## Capillary snap-in of an isolated fin pair: limits and scaling

### Model and premises

Two equal, parallel fins of width $w$ and height $H$ stand on a rigid base, separated by a gap $d$. They are long in the third direction, so all forces are counted per unit length. Liquid fills the gap between them up to the tips, and the outer faces are dry. The liquid has surface tension $\gamma$ and contact angle $\theta$, with $0\le\theta<\pi/2$ in the basic model.

Each fin is a slender elastic plate, clamped at its foot, with small slopes and no shear deformation. Its bending stiffness per unit length is

$$B=\frac{E'w^3}{12},\qquad E'=\frac{E}{1-\nu^2},$$

where $E'$ is the plane-strain modulus. The displacement $\delta$ of each tip is counted positive toward the gap. The meniscus sits between the tips, so the tip gap $g=d-2\delta$ sets the pressure deficit of the liquid:

$$p=\frac{2\gamma\cos\theta}{g}.$$

The static liquid carries this deficit over the whole wetted height; its weight is left out. In the basic model the pressure is the sole load on the fins.

### Dimensional analysis

The six quantities $\delta,H,w,d,\gamma,E'$ contain two independent dimensions, length and force per length. Four dimensionless groups follow, besides the angle:

$$\frac{\delta}{d}=F\!\left(\frac Hd,\frac wd,\frac{\gamma}{E'd},\theta\right).$$

The slender-plate equation reduces this set. Width and modulus enter through $B$, and tension and angle enter through $\gamma\cos\theta$. With the height coordinate $z$ and the horizontal displacement $y(z)$, the equation reads

$$B\,\frac{d^4y}{dz^4}=\frac{2\gamma\cos\theta}{d-2y(H)}.$$

Scaling $z$ by $H$ and $y$ by $d$ leaves one group, the load number

$$N=\frac{2\gamma\cos\theta\,H^4}{B\,d^2}=\frac{24\,\gamma\cos\theta\,H^4}{E'w^3d^2}.$$

Any critical height of this model therefore has the form $H\propto (E'w^3d^2/\gamma\cos\theta)^{1/4}$. The mechanics must supply the numerical factor.

### The snap-in limit

At height $z$ the pressure produces the bending moment $p(H-z)^2/2$. The tip displacement is the integral of curvature times lever arm:

$$\delta=\int_0^H\frac{p(H-z)^3}{2B}\,dz=\frac{pH^4}{8B}=\frac{3pH^4}{2E'w^3}.$$

Both fins feel the same $p$ and have the same stiffness, so their displacements are equal. With $u=\delta/d$ and the expression for $p$,

$$u(1-2u)=\frac N8 .$$

The left side has its maximum $1/8$ at $u=1/4$. A static open state thus requires $N\le1$, or

$$\boxed{H^4\le H_c^4=\frac{E'w^3d^2}{24\,\gamma\cos\theta}}$$

At the limit each tip has moved by $d/4$. The tip gap has fallen to $d/2$, and the pressure deficit is twice that of the undeformed pair.

Below the limit the two roots are

$$u_\pm=\frac{1\pm\sqrt{1-N}}{4}.$$

A small extra displacement $\varepsilon$ of both tips toward each other raises the pressure. The raised pressure supports a further displacement $G\varepsilon$, with

$$G=\frac{N}{4(1-2u)^2}=\frac{2u}{1-2u}.$$

In quasi-static motion the pair returns if $G<1$, that is, if $u<1/4$. The root $u_-$ is therefore the stable open state. A common sideways displacement of both fins leaves gap and pressure unchanged, and elasticity restores it.

For $N>1$ the displacement supported by the pressure, $N/[8(1-2u)]$, exceeds $u$ throughout $0\le u<1/2$. The net load then points inward at every open gap, and the fins close.

The curve for $N=1$ touches the straight line at the single point $u=1/4$, while the curve for $N=3/4$ crosses it twice and the curve for $N=5/4$ stays above it. The curves show the displacement supported by the pressure, $N/[8(1-2u)]$, against the tip displacement $u$ at these three fixed load numbers, and the straight line marks where the two displacements are equal. Of the two crossings at $N=3/4$, the lower is the stable open state $u_-$ and the upper is the unstable root $u_+$.

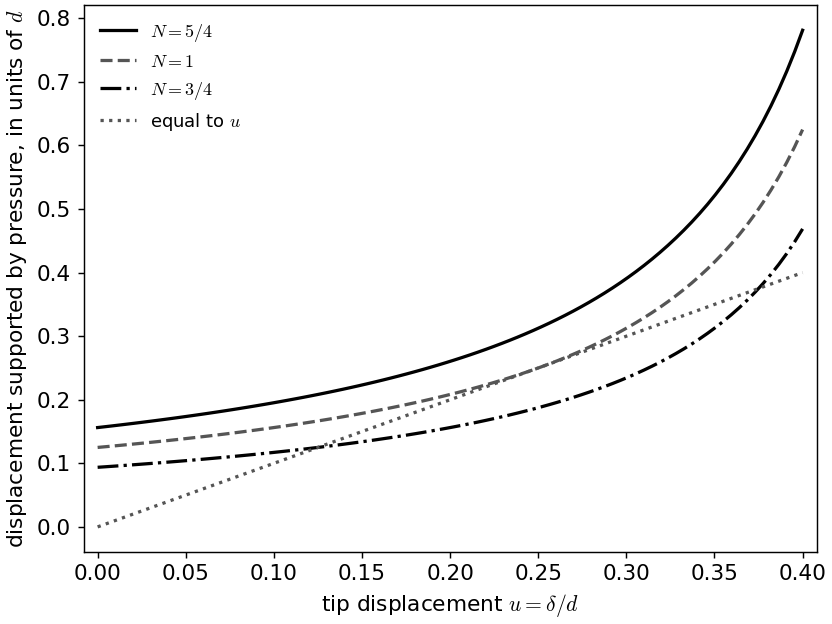

### Small and large load number

For $N\ll1$ the stable root expands as

$$\frac{\delta}{d}=\frac N8\left(1+\frac N4+\frac{N^2}{8}+\dots\right).$$

The first term is the response to the pressure at the undeformed gap. The term $N/4$ is the leading effect of gap narrowing. Since $N=(H/H_c)^4$, the displacement grows as $H^4$ for short fins, with a relative correction $(H/H_c)^4/4$.

Near the limit $1-N\simeq4(1-H/H_c)$, which gives

$$\frac{\delta}{d}\simeq\frac14-\frac12\sqrt{1-\frac{H}{H_c}} .$$

The displacement stays finite while its slope with respect to height diverges. The slope with respect to load is

$$\frac{du}{dN}=\frac{1}{8\sqrt{1-N}}.$$

Let the crossover be the point where this slope is twice its weak-load value. It lies at $N=3/4$, so $H=(3/4)^{1/4}H_c$, which is 0.931 $H_c$.

### Modulus, tension, gap and width

Modulus and surface tension enter through one length,

$$\ell=\sqrt{\frac{E'w^3}{24\gamma}},\qquad H_c=\frac{\sqrt{\ell d}}{(\cos\theta)^{1/4}} .$$

The exponents are

$$H_c\propto E'^{\,1/4}\,\gamma^{-1/4}\,w^{3/4}\,d^{1/2}.$$

If $w$ and $d$ shrink by a common factor $s$, then $H_c\propto s^{5/4}$, and the permitted aspect ratio $H_c/w$ falls as $s^{1/4}$. Halving both lengths multiplies that ratio by 0.841.

**Ends of the gap range.** Take $\theta=0$. Under uniform pressure the tip slope is $pH^3/(6B)=4\delta/(3H)$. At the limit it equals

$$\frac{d}{3H_c}=\frac13\sqrt{\frac d\ell}.$$

Small slopes thus require $d\ll9\ell$. Slenderness, $H_c\gg w$, requires $d\gg w^2/\ell$. The basic law applies between these two crossovers:

$$\frac{w^2}{\ell}\ll d\ll 9\ell .$$

For given $w$ and $d$, the upper condition can be read as a condition on the tension, $\gamma\ll 27E'w^3/(8d^2)$.

**Fixed pitch.** Let $P=w+d$ be fixed. Narrow fins and narrow gaps then have the limits

$$H_c\propto w^{3/4}P^{1/2}\left(1-\frac{w}{2P}\right)\quad(w\ll P),$$

$$H_c\propto d^{1/2}P^{3/4}\left(1-\frac{3d}{4P}\right)\quad(d\ll P).$$

The two regimes meet at the maximum of $w^3(P-w)^2$, where $w=3P/5$ and $d=2P/5$. If a fin loses a small width $x$ to the gap at fixed pitch,

$$\frac{\Delta H_c}{H_c}=-\left(\frac{3}{4w}-\frac{1}{2d}\right)x .$$

### Contact angle: from pressure to line force

The basic law diverges as $\theta\to\pi/2$, because the pressure vanishes. The pull of the liquid surface on the contact line remains and must now be added. Couples from vertical line forces and from surface stresses are left out.

Let $\varphi$ be the inward tilt of the tip. The liquid surface then meets the vertical at the angle $\theta-\varphi$, which gives

$$p=\frac{2\gamma\cos(\theta-\varphi)}{g},\qquad f=\gamma\sin(\theta-\varphi),$$

where $f$ is the horizontal force per length on the tip. For small tilt,

$$p\simeq\frac{2\gamma(\cos\theta+\varphi\sin\theta)}{g},\qquad f\simeq\gamma\sin\theta .$$

The dropped part $-\gamma\varphi\cos\theta$ of $f$ causes a displacement whose magnitude is $4\varphi g/(3H)$ times that of the pressure term in $\cos\theta$. This ratio is a product of two small quantities.

An end force gives the tip displacement $\delta_f=fH^3/(3B)$ and the tip slope $fH^2/(2B)=3\delta_f/(2H)$. With $\delta=\delta_p+\delta_f$, where $\delta_p$ is the displacement due to pressure, the total tilt is

$$\varphi=\frac1H\left(\frac43\delta_p+\frac32\delta_f\right)=\frac1H\left(\frac43\delta+\frac16\delta_f\right).$$

Define $\beta=\delta_f/d=4\gamma\sin\theta\,H^3/(E'w^3d)$. The sum of the displacements becomes

$$u=\frac{N}{8(1-2u)}+\beta+\frac{\beta\,(u+\beta/8)}{1-2u}.$$

Multiplication by $1-2u$ gives a quadratic equation:

$$2u^2-(1+\beta)u+\frac N8+\beta+\frac{\beta^2}{8}=0 .$$

Its discriminant is $(1+\beta)^2-N-8\beta-\beta^2=1-N-6\beta$. An open state therefore requires $N+6\beta\le1$, or

$$H^3\,(H\cos\theta+d\sin\theta)\le\ell^2d^2 .$$

At this limit each tip has moved by $(1+\beta)d/4$. The two regimes and their leading corrections are

$$H\simeq\sqrt{\ell d}-\frac{\theta d}{4}\qquad(\theta\to0),$$

$$H\simeq H_\perp\left(1-\frac{\psi H_\perp}{3d}\right),\quad H_\perp=(\ell^2d)^{1/3}\qquad\left(\psi=\frac\pi2-\theta\to0\right).$$

The limiting height stays finite at $\theta=\pi/2$, where it scales as $w\,d^{1/3}$. The pressure term and the line term are equal at $\tan\theta=H/d$. At a fixed angle this crossover corresponds to the gap

$$d_\times=\frac{\ell}{\sqrt{2\cos\theta}\,\tan^2\theta}.$$

There $d/H=\cot\theta$, so the small-slope premise admits this crossover for $\tan\theta\gg1$.

The angle also has a least favourable value. At given $H$, the sum $H\cos\theta+d\sin\theta$ is largest at $\tan\theta=d/H$, where it equals $\sqrt{H^2+d^2}$. The smallest limiting height over all angles hence obeys

$$H_{\min}^3\sqrt{H_{\min}^2+d^2}=\ell^2d^2 .$$

### Root compliance: from stiff to soft foot

Now let the foot rotate by $\kappa M/(E'w^2)$ under the root moment $M=pH^2/2$, where $\kappa$ is a dimensionless root compliance. The rotation adds the tip displacement $\kappa pH^3/(2E'w^2)$. Relative to bending, this is $\kappa w/(3H)$. For $\theta=0$ the compliance is multiplied by a constant factor, so snap-in still occurs at $\delta=d/4$. The condition becomes

$$H^3\left(H+\frac{\kappa w}{3}\right)\le\ell^2d^2 .$$

A stiff foot, $\kappa w\ll3H$, gives

$$H\simeq\sqrt{\ell d}-\frac{\kappa w}{12}.$$

A soft foot, $\kappa w\gg3H$, gives

$$H\simeq H_\kappa\left(1-\frac{H_\kappa}{\kappa w}\right),\qquad H_\kappa=\left(\frac{3\ell^2d^2}{\kappa w}\right)^{1/3}.$$

Since $\ell^2\propto w^3$, the exponent of the width changes from $3/4$ to $2/3$. The crossover lies at $H=\kappa w/3$. Expressed through the width, it is

$$w_\times=\frac{E'd^2}{2\cdot24\,\gamma}\left(\frac3\kappa\right)^4 .$$

The aspect ratio there is $\kappa/3$, so the slender-plate premise admits this crossover for $\kappa\gg3$.

For moderate $\tan\theta$ the first-order effects of angle and foot add:

$$H\simeq H_c-\frac{d\tan\theta}{4}-\frac{\kappa w}{12}.$$

### Silicon fins drying from water

The fins have $w=$ 6 nm and $d=$ 20 nm. Their height, width and length lie along cubic crystal axes, and bulk elastic constants are used. The compiled values by Oses 2018 are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa. Zero strain along the fin and zero stress across it give

$$E'=C_{11}-\frac{C_{12}^2}{C_{11}},$$

which is 141 GPa. Water is represented by an assumed surface tension of 0.07 N/m and an assumed contact angle of 30°. The foot has an assumed compliance $\kappa=$ 5. The following results belong to this model.

The length $\ell$ is 135 nm. The basic limit is $H_c=$ 53.8 nm, an aspect ratio of 8.96. The pressure deficit is 6.06 MPa at the undeformed gap and 12.1 MPa at the limit, where each tip has moved by 5 nm. The tip slope is then 0.124.

In the basic model, the displacement of each tip at three heights is:

| $H$ (nm) | $N$ | $dN/8$ (nm) | with first correction (nm) | full root (nm) |
|---|---|---|---|---|
| 30 | 0.0968 | 0.242 | 0.248 | 0.248 |
| 40 | 0.306 | 0.765 | 0.823 | 0.834 |
| 50 | 0.747 | 1.87 | 2.22 | 2.48 |

The crossover $N=3/4$ lies at a height of 50.1 nm. The other crossovers and limits are:

| Quantity | Condition | Value |
|---|---|---|
| lower end of gap range | $d=w^2/\ell$ | 0.267 nm |
| upper end of gap range | $d=9\ell$ | 1210 nm |
| tension at the slope bound | $\gamma=27E'w^3/(8d^2)$ | 257 N/m |
| best width at this pitch | $w=3P/5$ | 15.6 nm |
| angle of equal pressure and line terms | $\tan\theta=H/d$ | 70.9° |
| least favourable angle | $\tan\theta=d/H_{\min}$ | 21.4° |
| root compliance at crossover, $\theta=0$ | $\kappa=3H/w$ | 21.8 |
| width at root crossover, $\theta=0$ | $w=w_\times$ | 2170 nm |

With the line force and a rigid foot, the limiting height at the assumed angle is 51.1 nm. Over all angles the smallest limit is 51.0 nm, and at $\theta=\pi/2$ the limit is 71.3 nm.

The line force and tilt lower $H_c$ by 2.89 nm to first order, and the foot lowers it by 2.50 nm. The combined first-order limit is 48.4 nm. A fin of 50 nm is therefore open in the basic model but lies above the corrected limit.

At fixed pitch, each nanometre of width lost to the gap lowers $H_c$ by 10 % in linear order. The width carries most of this sensitivity: its term $3/(4w)$ exceeds the opposing gap term $1/(2d)$ by a factor of 5.